Student: Einstein's fluctuation formula has a whole thermodynamic function in its exponent, yet we end up with a Gaussian. Which assumption does that?

Lecturer: That the exponent may be cut off at second order. Take a parcel with a fixed number N of molecules, in internal equilibrium. It exchanges energy and volume with a reservoir so large that its temperature T₀ and pressure P₀ stay constant. Let Δ denote the parcel's deviation from its state at T₀ and P₀, and let k be Boltzmann's constant. The reservoir's entropy changes by −(ΔE + P₀ΔV)/T₀, so Einstein's formula reads

w ∝ exp(ΔS_total/k) = exp(−R/kT₀),
R = ΔE − T₀ΔS + P₀ΔV.   (1)

Here R is the minimum work needed to produce the deviation, and we take w as a probability density in E and V.

Now expand E(S,V). Its first derivatives are T and −P, so the linear terms in R cancel. Its second derivatives give the linear changes of T and −P, so the quadratic terms add up to (ΔTΔS − ΔPΔV)/2. The assumption enters when we drop everything higher:

w ∝ exp[(ΔPΔV − ΔTΔS)/2kT₀].   (2)

Student: But R is extensive. Whatever you dropped is multiplied by N. Why should it be small?

Lecturer: Let us compute it for nitrogen, modelled as a classical ideal gas with an assumed constant heat capacity cNk at fixed volume, where c = 2.5 counts three translations and two rotations. Define the parcel's temperature by E = cNkT, and put x = ΔT/T₀ and y = ΔV/V₀, with P₀V₀ = NkT₀. Then

ΔE = cNkT₀x,   P₀ΔV = NkT₀y,
ΔS = Nk[c ln(1 + x) + ln(1 + y)].

Substituting in (1) gives

R/kT₀ = cN[x − ln(1 + x)] + N[y − ln(1 + y)]
= N(cx² + y²)/2 − N(cx³ + y³)/3 + N(cx⁴ + y⁴)/4 − …   (3)

The series holds for |x| and |y| below 1. The quadratic part gives independent Gaussians with variances 1/(cN) for x and 1/N for y. A typical y is therefore of order 1/√N, and Ny³ is of order 1/√N despite its factor N.

Student: Couldn't I get that cubic term by putting the full differences into (2)?

Lecturer: No. With ΔP/P₀ = (x − y)/(1 + y), the cubic part of your exponent would be N(cx³/4 − xy²/4 + y³/2). Equation (3) requires N(cx³ + y³)/3. You would get wrong coefficients, and a coupling between temperature and volume that (3) does not contain.

Student: Then what does the correct term do?

Lecturer: Since w factorises, take the volume alone. Measure it in Gaussian standard deviations, u = y√N, and expand the exponential at fixed u:

w ∝ exp(−u²/2) [1 + u³/(3√N) + O(1/N)].   (4)

The correction is odd, so it leaves the normalisation and the variance unchanged at this order. It favours an expansion over an equal compression. The Gaussian averages of u², u⁴ and u⁶ are 1, 3 and 15, which give ⟨u⟩ = 1/√N and ⟨u³⟩ = 5/√N. The skewness, the third central moment divided by the cubed standard deviation, is then to leading order

γ_V = ⟨u³⟩ − 3⟨u⟩⟨u²⟩ = 2/√N.   (5)

For the temperature, replace N by cN to obtain γ_T = 2/√(cN). In the Gaussian form both vanish.

Student: I don't trust that. You chose to make (1) a density in V. Had I chosen ln V, I would have a Jacobian, and it would contribute at the same order.

Lecturer: It does. Let any smooth factor independent of N multiply w, and expand it as 1 + ay + …; your choice has a = −1. This adds au/√N to the bracket in (4), so that

⟨u⟩ = (1 + a)/√N,   ⟨u³⟩ = (5 + 3a)/√N.

The shift of the mean depends on the choice, and with yours it disappears. But a cancels in (5), so the leading skewness survives your objection.

We can also check it without expanding. For a = 0, the first line of (3) gives w ∝ (1 + y)^N exp(−Ny). That is a gamma distribution in 1 + y with shape parameter N + 1. Its skewness is 2/√(N + 1), which agrees with (5) at large N.

Student: How large is all this for an actual parcel?

Lecturer: Take V₀ = 1 μm³ at 300 K and 1 bar, so N = P₀V₀/kT₀ = 2.41 × 10⁷. In our model the relative standard deviations are 2.04 × 10⁻⁴ for the volume and 1.29 × 10⁻⁴ for the temperature. The skewnesses are

γ_V = 4.07 × 10⁻⁴,   γ_T = 2.57 × 10⁻⁴.

At u = 3, the cubic term in (4) raises the density by 0.183 percent. At the equal compression it lowers the density by the same fraction, to this order.

Student: So I can use the Gaussian whenever ΔV/V₀ is small?

Lecturer: That is not sufficient. The cubic term in the exponent reaches 1 at u = (3√N)^(1/3) = 24.5, an expansion of just 0.499 percent. The quartic term there has magnitude 0.0037, so the Gaussian underestimates the density by a factor close to e. Its own value at that point is exp(−301) times its peak value.

To watch the cubic term take over, divide the full volume density from the first line of (3) by the Gaussian, matching them at u = 0, and plot the ratio against u for our parcel with N = 2.41 × 10⁷ and a = 0. It stays close to 1 for the first several standard deviations, then rises for expansions and falls for compressions. The bracket in (4) follows this departure at first, but at u = 24.5 it gives only 2, where the full ratio is close to e.

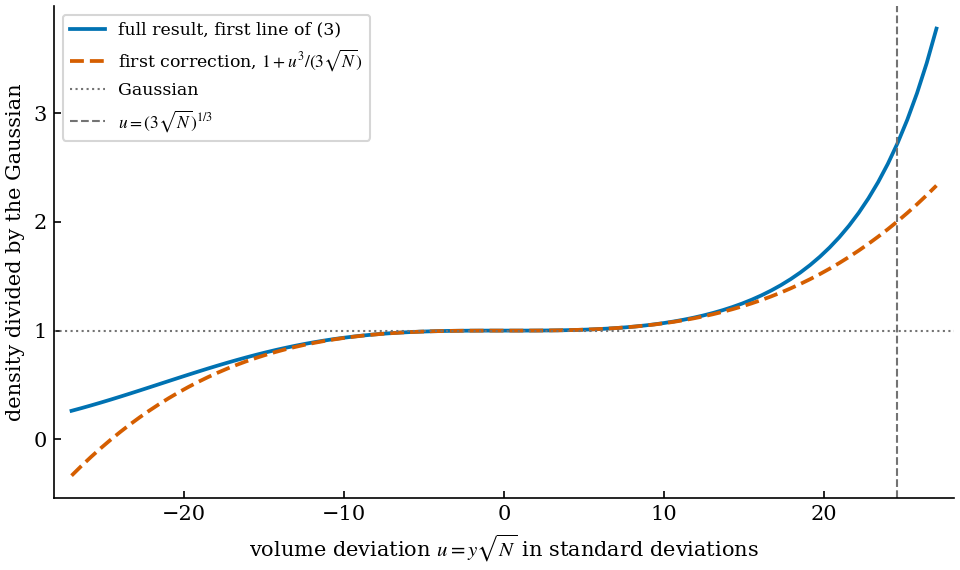

For this parcel, a small relative error in each of the two factors of w requires N|y|³ ≪ 1 and cN|x|³ ≪ 1. The range of y thus scales as N^(−1/3), while the width of its distribution scales as N^(−1/2). The number of standard deviations over which the Gaussian form holds grows as N^(1/6).